# Choosing where to read a critical edge

X-rays that graze a film are almost totally reflected up to a critical momentum transfer $q_c$, and $q_c^2$ is proportional to the film's electron density. A simple way to measure the density is to find the $q$ at which the reflectivity $R$ has fallen to a chosen level, and to treat that $q$ as $q_c$.

The figure tests three such levels on a calculated model film: uniform, very deep, with a sharp surface and a perfectly parallel beam. Its refractive index is $1-\delta+i\beta$, so $\beta/\delta$ measures its absorption.

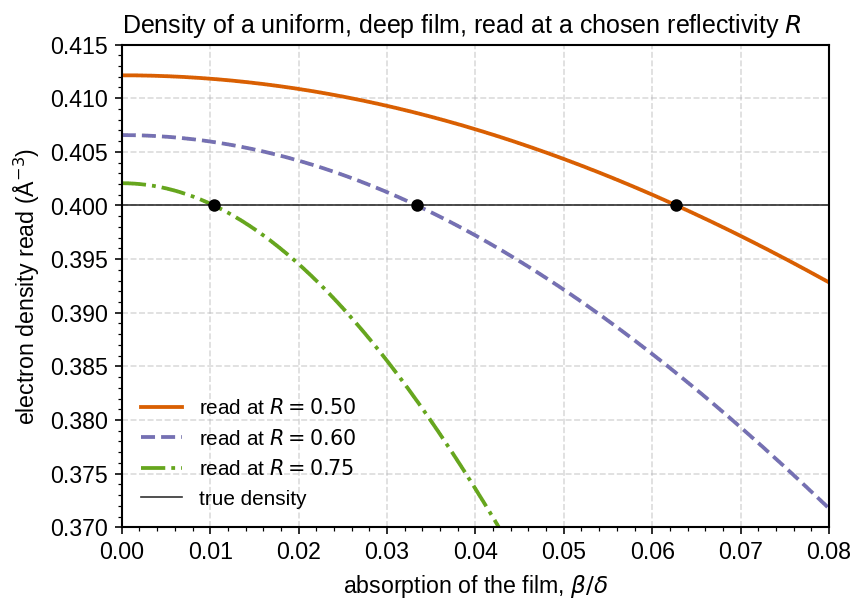

## Exercise

**(a)** Over which range of $\beta/\delta$ does each level give the smallest error, regardless of sign?

**(b)** You must fix one level for a batch of films whose $\beta/\delta$ lies anywhere from 0.01 to 0.03. Which level keeps the largest possible error smallest?

**(c)** Explain physically what is special about the black dots, and use this to explain the order you found in (a).

## Solution

**(a)** The error is the vertical distance from the thin black line. The best choice changes where one curve lies as far below that line as the next lies above it.

- Green and blue are equally far away, by about 0.0045 Å$^{-3}$, near $\beta/\delta\approx0.019$.
- Blue and orange are equally far away, by about 0.0055 Å$^{-3}$, near $\beta/\delta\approx0.046$.

So $R=0.75$ is best up to about 0.019, $R=0.60$ from there to about 0.046, and $R=0.50$ from there to the end of the plot.

**(b)** Find each curve's greatest distance from the line within the interval:

| Level | Where | Largest error (Å$^{-3}$) |
|---|---|---|
| 0.50 | left end | 0.012 |
| 0.60 | left end | 0.006 |
| 0.75 | right end | 0.014–0.015 |

Choose $R=0.60$. The green curve has a dot inside this interval, yet it has the largest worst-case error of the three: it is steep, so being exact at one absorption doesn't protect it at another.

**(c)** At a dot the density is right, so the $q$ that was read is the true $q_c$. The reflectivity at the true edge therefore equals the chosen level.

Without absorption, $R$ is 1 at the edge and falls over a finite width beyond it. Any level below 1 is then reached too late, and all three curves start above the line. The highest level is reached soonest, so green starts closest.

Absorption lowers the reflectivity at the edge itself. Each level is reached at a smaller $q$, and the density read goes down. The dots, followed from left to right, record this loss: the more the film absorbs, the lower the reflectivity at its true edge, and the lower the level that marks it correctly.